# Appendix. The electrostatically correlated spin–orbit parameters $P^k$

## A.1 Premises and conventions

Let $N$ equivalent electrons occupy an open shell $nl$ with $l\ge1$. The closed shells are frozen: they supply a potential and take no part in excitations. In Hartree atomic units the Hamiltonian is $H=H_0+V+H_{\rm so}$, with

$$H_0=\sum_i\left[\tfrac12\boldsymbol\pi_i^2+U(r_i)\right],\qquad V=\sum_{i<j}\frac1{r_{ij}}+\sum_i w_i,\qquad H_{\rm so}=\sum_i\xi(r_i)\,h_i . \tag{1}$$

Here $\boldsymbol\pi_i$ is the momentum, $U$ is a central potential and $h_i=\mathbf s_i\cdot\mathbf l_i$. The operator $w$ is the potential of the nucleus and the closed shells, exchange included, minus $U$. Since closed shells have no net orbital or spin angular momentum, $w$ is a spin-independent scalar.

The radial eigenfunctions $\chi_n(r)$ of $H_0$ for the given $l$ are real and orthonormal with the measure $dr$. The index $n'$ runs over the empty orbitals of the same $l$, and a sum over $n'$ includes the continuum. Define the excitation energy $\Delta_{n'}=\varepsilon_{n'l}-\varepsilon_{nl}$ from the orbital energies, the element $w_{n'}=\langle n'l|w|nl\rangle$, and the integrals

$$\zeta=\int\chi_n^2\,\xi\,dr,\qquad \zeta_{n'}\equiv\zeta(nl,n'l)=\int\chi_n\,\xi\,\chi_{n'}\,dr,$$

$$R^k_{n'}\equiv R^k(nl\,nl,nl\,n'l)=\iint\chi_n^2(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,\chi_n(r_2)\chi_{n'}(r_2)\,dr_1dr_2 . \tag{2}$$

We assume that the matrix elements of $V$ and $H_{\rm so}$ connecting $(nl)^N$ with other configurations are small compared with the corresponding energy gaps of $H_0$. We work to second order in $V+H_{\rm so}$ and retain the terms linear in $\xi$.

Phases follow Condon and Shortley. Reduced matrix elements of a tensor of integer rank are defined by

$$\langle lm|T^{(k)}_q|lm'\rangle=\langle lm';kq|lm\rangle\,\frac{\langle l\|T^{(k)}\|l\rangle}{\sqrt{2l+1}} . \tag{3}$$

For the spherical tensors $C^{(k)}_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$ we write

$$c_k=\langle l\|C^{(k)}\|l\rangle=(-1)^l(2l+1)\begin{pmatrix}l&k&l\\0&0&0\end{pmatrix},\qquad \gamma_k=\frac{c_k^2}{2l+1}.$$

The symbol $\{A,B\}$ denotes $AB+BA$, and $\sum_{i\ne j}$ runs over ordered pairs.

## A.2 The second-order cross term

Let $\Pi$ project on $(nl)^N$ and $\Pi_{n'}$ on $(nl)^{N-1}n'l$. The operator $H_{\rm so}$ acts on one electron at a time and conserves its $l$, so every configuration it reaches from $(nl)^N$ is of the second kind. Degenerate perturbation theory therefore gives, for the second-order part of the effective Hamiltonian that is linear in $\xi$,

$$H_\times=-\sum_{n'}\frac{\Pi H_{\rm so}\Pi_{n'}V\Pi+\Pi V\,\Pi_{n'}H_{\rm so}\Pi}{\Delta_{n'}} . \tag{4}$$

Let $t_i$ replace the radial function $\chi_n$ of electron $i$ by $\chi_{n'}$, leaving its angular and spin state unchanged. Then

$$\Pi_{n'}H_{\rm so}\Pi=\zeta_{n'}\sum_i t_i\,h_i\,\Pi . \tag{5}$$

For the Coulomb term we use the multipole expansion

$$\frac1{r_{ij}}=\sum_k\frac{r_<^k}{r_>^{k+1}}\;C^{(k)}_i\cdot C^{(k)}_j .$$

Both electrons have angular momentum $l$ before and after the excitation. Let $g^k_{ij}$ be the scalar product $C^{(k)}_i\cdot C^{(k)}_j$ restricted to that value of $l$. Parity and the triangle rule leave the even ranks with $0\le k\le 2l$. Either member of a pair can be promoted, with the same integral $R^k_{n'}$, so the pair contributes $R^k_{n'}(t_i+t_j)g^k_{ij}$. Summing over pairs and adding $w$ gives

$$\Pi_{n'}V\Pi=\sum_i t_i\Big[w_{n'}+\sum_kR^k_{n'}\sum_{j\ne i}g^k_{ij}\Big]\Pi . \tag{6}$$

The operators (5) and (6) are symmetric in the electron labels. They preserve antisymmetry, so exchange is included.

The $t_i$ commute with angular and spin operators. On functions in which every electron has the radial factor $\chi_n$, orthonormality gives $t_i^\dagger t_j=\delta_{ij}$: the electron that is promoted must be the one that returns. The adjoint of (5), multiplied by (6), is thus

$$\Pi H_{\rm so}\Pi_{n'}V\Pi=\zeta_{n'}\Big[w_{n'}\sum_ih_i+\sum_kR^k_{n'}\sum_{i\ne j}h_i\,g^k_{ij}\Big]\Pi .$$

No three-electron term survives. The second product in (4) is the adjoint of this one and has $h_i$ and $g^k_{ij}$ in the reverse order. Adding the two, we obtain within $(nl)^N$

$$H_\times=-2\sum_{n'}\frac{\zeta_{n'}w_{n'}}{\Delta_{n'}}\sum_ih_i+\sum_{\substack{k=0\\ k\ \mathrm{even}}}^{2l}P^k\,p_k , \tag{7}$$

where

$$\boxed{\;P^k=\sum_{n'}\frac{\zeta(nl,n'l)\,R^k(nl\,nl,nl\,n'l)}{\Delta_{n'}},\qquad p_k=-\sum_{i\ne j}\{h_i,g^k_{ij}\}=-\sum_{i<j}\{h_i+h_j,\,g^k_{ij}\}\;} \tag{8}$$

Equation (8) fixes the sign and normalisation of $P^k$ used here. The function $\chi_{n'}$ occurs once in each factor of the numerator, so $P^k$ does not depend on its sign. The operators $p_k$ are Hermitian and contain no radial quantity.

## A.3 The monopole term

For $k=0$ we have $g^0_{ij}=1$, and each electron has $N-1$ partners. Hence

$$p_0=-2(N-1)\sum_ih_i .$$

This has the form of the first-order spin–orbit operator $\zeta\sum_ih_i$, as does the first term of (7). The effective Hamiltonian linear in $\xi$ is therefore

$$H_{\rm eff}=\zeta_{\rm eff}\sum_ih_i+\sum_{k=2,\dots,2l}P^kp_k,\qquad \zeta_{\rm eff}=\zeta-2\sum_{n'}\frac{\zeta_{n'}w_{n'}}{\Delta_{n'}}-2(N-1)P^0 . \tag{9}$$

At fixed $U$, $w$ and $\xi$, the monopole renormalises the spin–orbit constant linearly in the occupation number $N$. For an f shell three further parameters remain: $P^2$, $P^4$ and $P^6$.

## A.4 Tensor form of the operators

Introduce unit tensors with $\langle l\|u^{(k)}\|l\rangle=1$, so that $C^{(k)}=c_ku^{(k)}$ and $\mathbf l=\sqrt{l(l+1)(2l+1)}\,u^{(1)}$ within the shell. The reduction formula for two tensors acting on the same electron reads

$$u^{(1)}_\nu u^{(k)}_q=\sum_\kappa(-1)^\kappa\sqrt{2\kappa+1}\begin{Bmatrix}1&k&\kappa\\l&l&l\end{Bmatrix}\langle1\nu;kq|\kappa,\nu+q\rangle\,u^{(\kappa)}_{\nu+q}.$$

Reversing the two factors multiplies each term by $(-1)^{1+k-\kappa}$. Since $k$ is even, the anticommutator cancels $\kappa=k$ and doubles the odd ranks $\kappa=k\pm1$.

To form $g^k_{ij}$, multiply by $(-1)^qu^{(k)}_{-q}$ of electron $j$ and sum over $q$. For even $k$ and odd $\kappa$ the Clebsch–Gordan coefficients obey

$$(-1)^q\langle1\nu;kq|\kappa,\nu+q\rangle=\sqrt{\frac{2\kappa+1}{3}}\;\langle \kappa,\nu+q;k,-q|1\nu\rangle ,$$

so the sum couples the two electrons' tensors to rank 1. The factor $(-1)^\kappa=-1$ cancels the minus sign in (8), leaving

$$p_k=2c_k^2\sqrt{\frac{l(l+1)(2l+1)}3}\sum_{\kappa=k\pm1}(2\kappa+1)\begin{Bmatrix}1&k&\kappa\\l&l&l\end{Bmatrix}\sum_{i\ne j}\mathbf s_i\cdot\big[u^{(\kappa)}_i\times u^{(k)}_j\big]^{(1)} . \tag{10}$$

Each $p_k$ thus has spin rank 1, orbital rank 1 and total rank 0. The 6-$j$ symbol requires $\kappa\le2l$, which removes $\kappa=7$ from $p_6$ in an f shell.

## A.5 Term dependence and the spin–other–orbit interaction

For $N=2$, the operator $g^k_{12}$ is diagonal in the total orbital angular momentum $L$, with eigenvalue

$$f_k(L)=(-1)^Lc_k^2\begin{Bmatrix}l&l&k\\l&l&L\end{Bmatrix}. \tag{11}$$

In the anticommutator (8) it acts once on the bra and once on the ket, which gives

$$\langle SLJ|H_{\rm eff}|S'L'J\rangle=\Big(\zeta_{\rm eff}-\sum_{k>0}P^k\big[f_k(L)+f_k(L')\big]\Big)\langle SLJ|h_1+h_2|S'L'J\rangle . \tag{12}$$

A term of $l^2$ therefore has its own spin–orbit constant, $\zeta_{\rm eff}-2\sum_{k>0}P^kf_k(L)$. In $f^2$, for example, $f_2(1)=1/5$ and $f_2(5)=-1/9$, so $P^2$ shifts the constants of $^3P$ and $^3H$ in opposite directions.

For any $N$, let $X$ be a sum of scalar products of a spin vector with an orbital vector. The Wigner–Eckart theorem gives

$$\langle\tau SLJ|X|\tau'S'L'J\rangle=(-1)^{S'+L+J}\begin{Bmatrix}J&L&S\\1&S'&L'\end{Bmatrix}\langle\tau SL\|X\|\tau'S'L'\rangle , \tag{13}$$

where $\tau$ distinguishes repeated terms and the last factor is independent of $J$. Within one term $X$ is equivalent to $\lambda\,\mathbf S\cdot\mathbf L$, and its diagonal elements obey the Landé rule

$$\delta E_J=\tfrac12\lambda\,[J(J+1)-L(L+1)-S(S+1)] . \tag{14}$$

By (10), these relations hold for $H_{\rm eff}$. They also hold for the spin–other–orbit interaction, taken here as the whole two-electron spin–orbit part of the Breit–Pauli Hamiltonian,

$$H_{\rm soo}=-\frac{\alpha^2}{2}\sum_{i\ne j}\frac{(\mathbf r_i-\mathbf r_j)\times\boldsymbol\pi_i}{r_{ij}^3}\cdot(\mathbf s_i+2\mathbf s_j),$$

with $\alpha$ the fine-structure constant, because it too is a sum of such scalar products. If $H_{\rm soo}$ is added to (1) in first order, its contribution, those of the $p_k$ and that of the one-electron term $\zeta_{\rm eff}\sum_ih_i$ add up to one interval factor $\lambda$. By (14), the first-order intervals of a single term determine this total and cannot separate its parts.

## A.6 The sextets of the half-filled f shell

Take $l=3$ and $N=7$, the configuration $4f^7$ of Gd$^{3+}$, with the Hamiltonian (1). We assume that the spin-independent interactions give different terms different energies. The level shifts of first order in $\xi$ are then the diagonal elements (14). The octet $^8S$ has $L=0$ and no such shift.

Let $|0\rangle$ be the determinant with all seven spins up. The states with $M_S=5/2$ have one spin-down electron, of projection $m$, and one vacancy in the spin-up orbitals, of projection $\mu$. The vacancy behaves as a particle of angular momentum $l$ and projection $-\mu$. In terms of creation and annihilation operators, the coupled states are

$$|LM\rangle=\sum_{m,\mu}(-1)^{l-\mu}\langle lm;l,-\mu|LM\rangle\,a^\dagger_{m\downarrow}a_{\mu\uparrow}|0\rangle,\qquad M=m-\mu . \tag{15}$$

Each $L=0,\dots,6$ occurs once. The state with $L=0$ belongs to $^8S$, and the others are the sextets $^6P$ to $^6I$, whose wave functions are thus fixed by symmetry.

In the states (15), $\langle\lambda\,\mathbf S\cdot\mathbf L\rangle=\tfrac{5}{2}M\lambda$. The transverse parts of $h_i$ change $M_S$, while $g^k_{ij}$ conserves it, so $h_i$ may be replaced by $s_{zi}l_{zi}$ in expectation values.

**One-electron term.** The squared coefficients in (15) are symmetric under interchange of the two equal angular momenta. Therefore $\langle m\rangle=M/2$ and $\langle\mu\rangle=-M/2$. The spin-up electrons have total projection $-\mu$, and so

$$\Big\langle\sum_ih_i\Big\rangle=-\tfrac12\langle\mu+m\rangle=0 . \tag{16}$$

The diagonal spin–orbit interaction vanishes. Neither $\zeta_{\rm eff}$ nor the $P^0$ contained in it splits a sextet in this order.

**Sum rules.** For $k=2, 4, 6$ put $d_k(a,b)=\langle la|C^{(k)}_{a-b}|lb\rangle$. A tensor of nonzero rank is traceless, and $d_k(b,b)$ is even in $b$. Hence

$$\sum_bd_k(b,b)=0,\qquad\sum_bb\,d_k(b,b)=0 . \tag{17}$$

By (3), $d_k(a,b)^2/\gamma_k$ is the probability of the projection $b$ when $l$ and $k$ are coupled to a resultant $l$ with projection $a$. Normalisation and the projection theorem give

$$\sum_bd_k(a,b)^2=\gamma_k,\qquad\sum_bb\,d_k(a,b)^2=\gamma_k\,a\left[1-\frac{k(k+1)}{2l(l+1)}\right]. \tag{18}$$

We now divide $-p_k=\sum_{i<j}\{h_i+h_j,g^k_{ij}\}$ into pairs of parallel and of antiparallel spin.

**Parallel pairs.** Here $h_i+h_j$ becomes $\tfrac12(l_{zi}+l_{zj})$, which commutes with $g^k_{ij}$. The operator is diagonal in $\mu$, and an occupied pair $(a,b)$ contributes its direct minus its exchange element,

$$(a+b)\,\big[d_k(a,a)\,d_k(b,b)-d_k(a,b)^2\big].$$

The sum over the full spin-up set is zero, since it changes sign when all projections are reversed. Removing the orbital $\mu$ subtracts the pairs with $a=\mu$. Their direct parts vanish by (17), and (18) leaves $\gamma_k\mu\,[2-k(k+1)/(2l(l+1))]$. With $\langle\mu\rangle=-M/2$, the contribution is

$$W_{\uparrow\uparrow}=-M\gamma_k\left[1-\frac{k(k+1)}{4l(l+1)}\right]. \tag{19}$$

**Antiparallel pairs.** With electron $i$ up and electron $j$ down, the operator is $\tfrac12\{l_{zi}-l_{zj},g^k_{ij}\}$. Between an initial vacancy $\mu$ and a final vacancy $\mu'$, a one-electron operator $y$ summed over the spin-up electrons has the element $\delta_{\mu\mu'}\operatorname{tr}y-\langle\mu|y|\mu'\rangle$. The traces that occur here vanish by (17).

In the remaining part, a spin-up electron passes from $\mu'$ to $\mu$ while the spin-down electron passes from $m$ to $m'$. The anticommutator multiplies the element of $g^k_{ij}$ by

$$\tfrac12(\mu+\mu'-m-m')=-M .$$

For even $k$, $\langle\mu|C^{(k)}_q|\mu'\rangle=(-1)^{\mu-\mu'}\langle-\mu'|C^{(k)}_q|-\mu\rangle$. With the phases of (15), the vacancy therefore carries the tensor $-C^{(k)}$, and the sum of $g^k_{ij}$ over antiparallel pairs has the expectation value $-f_k(L)$ by (11). Thus

$$W_{\uparrow\downarrow}=M f_k(L). \tag{20}$$

**Interval factor.** Equating $-\sum_kP^k(W_{\uparrow\uparrow}+W_{\uparrow\downarrow})$ with $\tfrac{5}{2}M\lambda$ yields, for $l=3$,

$$\boxed{\;\lambda({}^6L)=\sum_{k=2, 4, 6}P^k\,x_k(L),\qquad x_k(L)=\frac{2}{5}\left(\gamma_k\Big[1-\frac{k(k+1)}{4l(l+1)}\Big]-f_k(L)\right)\;} \tag{21}$$

Because of (16), a nonzero value of $\lambda({}^6L)$ cannot be reproduced by any choice of spin–orbit constant, even one that depends on the term.

## A.7 Numerical illustration

Consider a model of the $4f^7$ shell of Gd$^{3+}$ with a single excited orbital $n'f$, and express energies as wavenumbers. The assumed parameters are $\Delta_{n'}$ = 200000 cm⁻¹, $\zeta_{n'}$ = 1000 cm⁻¹, $R^2_{n'}$ = 20000 cm⁻¹, $R^4_{n'}$ = 12000 cm⁻¹ and $R^6_{n'}$ = 8000 cm⁻¹. The resulting energies belong to this model and are not data for the ion.

Equation (8) gives $P^2$ = 100 cm⁻¹, $P^4$ = 60 cm⁻¹ and $P^6$ = 40 cm⁻¹. The table lists the coefficients $x_k(L)$, which are independent of the assumed parameters, together with the interval factors and the widths $\delta E_{L+5/2}-\delta E_{|L-5/2|}$ from (14).

| Term | $x_2$ | $x_4$ | $x_6$ | $\lambda$ (cm⁻¹) | Width (cm⁻¹) |
|---|---|---|---|---|---|
| $^6P$ | 0.0133 | 0.0303 | 0.0816 | 6.41 | 38.5 |
| $^6D$ | 0.0596 | 0.0788 | -0.0272 | 9.60 | 115.1 |
| $^6F$ | 0.1111 | 0.0545 | 0.0272 | 15.47 | 270.8 |
| $^6G$ | 0.1467 | 0.0068 | 0.0074 | 15.37 | 345.8 |
| $^6H$ | 0.1378 | 0.0612 | 0.0124 | 17.94 | 493.4 |
| $^6I$ | 0.0489 | 0.0391 | 0.0116 | 7.70 | 250.3 |

All six interval factors are positive in the model, and that of $^6H$ is 2.8 times that of $^6P$. The levels $^6P_{7/2}$, $^6P_{5/2}$ and $^6P_{3/2}$ are shifted by $\tfrac{5}{2}\lambda$, $-\lambda$ and $-\tfrac{7}{2}\lambda$, that is, by 16.0, −6.41 and −22.5 cm⁻¹. These are the shifts of first order in $\xi$ for the Hamiltonian (1). In that order the one-electron operator contributes nothing to the splitting of the sextets, and the tabulated widths arise from $P^2$, $P^4$ and $P^6$.

The interval factors (21) of the six sextets are compared in the figure as functions of $R^2_{n'}$, with $\zeta_{n'}$ = 1000 cm⁻¹, $\Delta_{n'}$ = 200000 cm⁻¹, $P^4$ = 60 cm⁻¹ and $P^6$ = 40 cm⁻¹ held fixed. Each is a straight line with a slope proportional to $x_2(L)$, and that of $^6G$ rises 11 times as fast as that of $^6P$. All six remain positive, but their order depends on the ratios of the $P^k$: the factor of $^6P$ is the largest at $R^2_{n'}=0$ and the smallest at the assumed value of 20000 cm⁻¹.

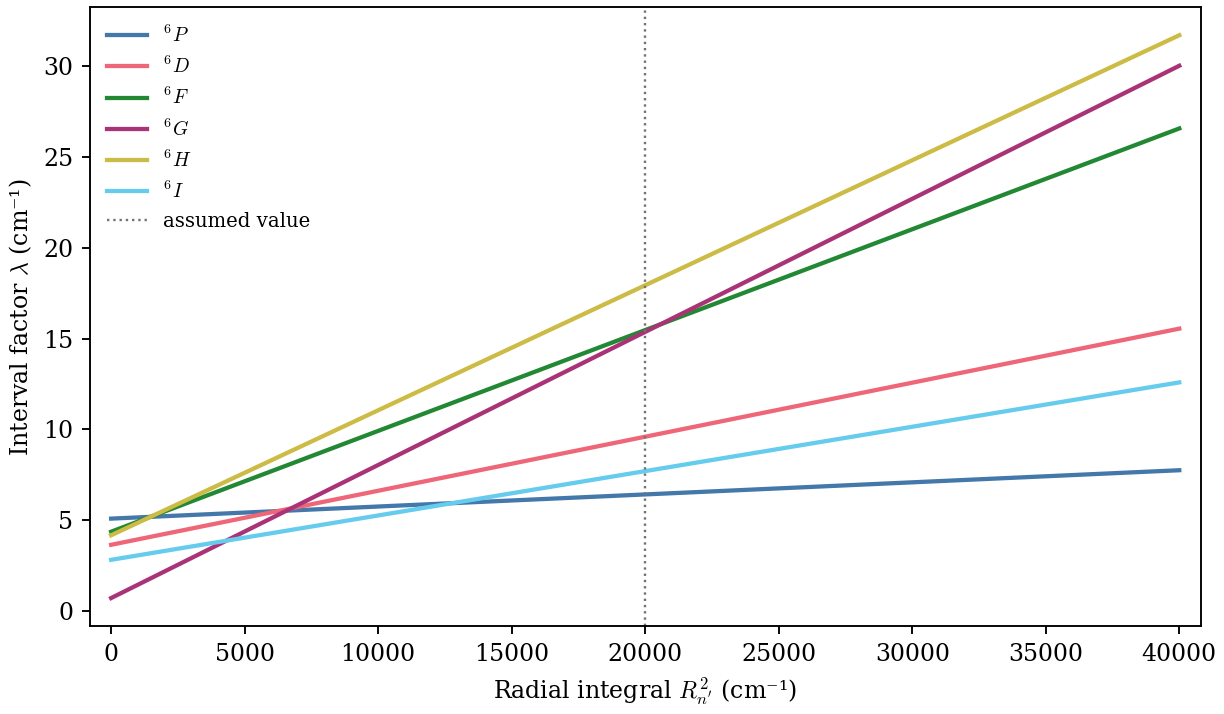

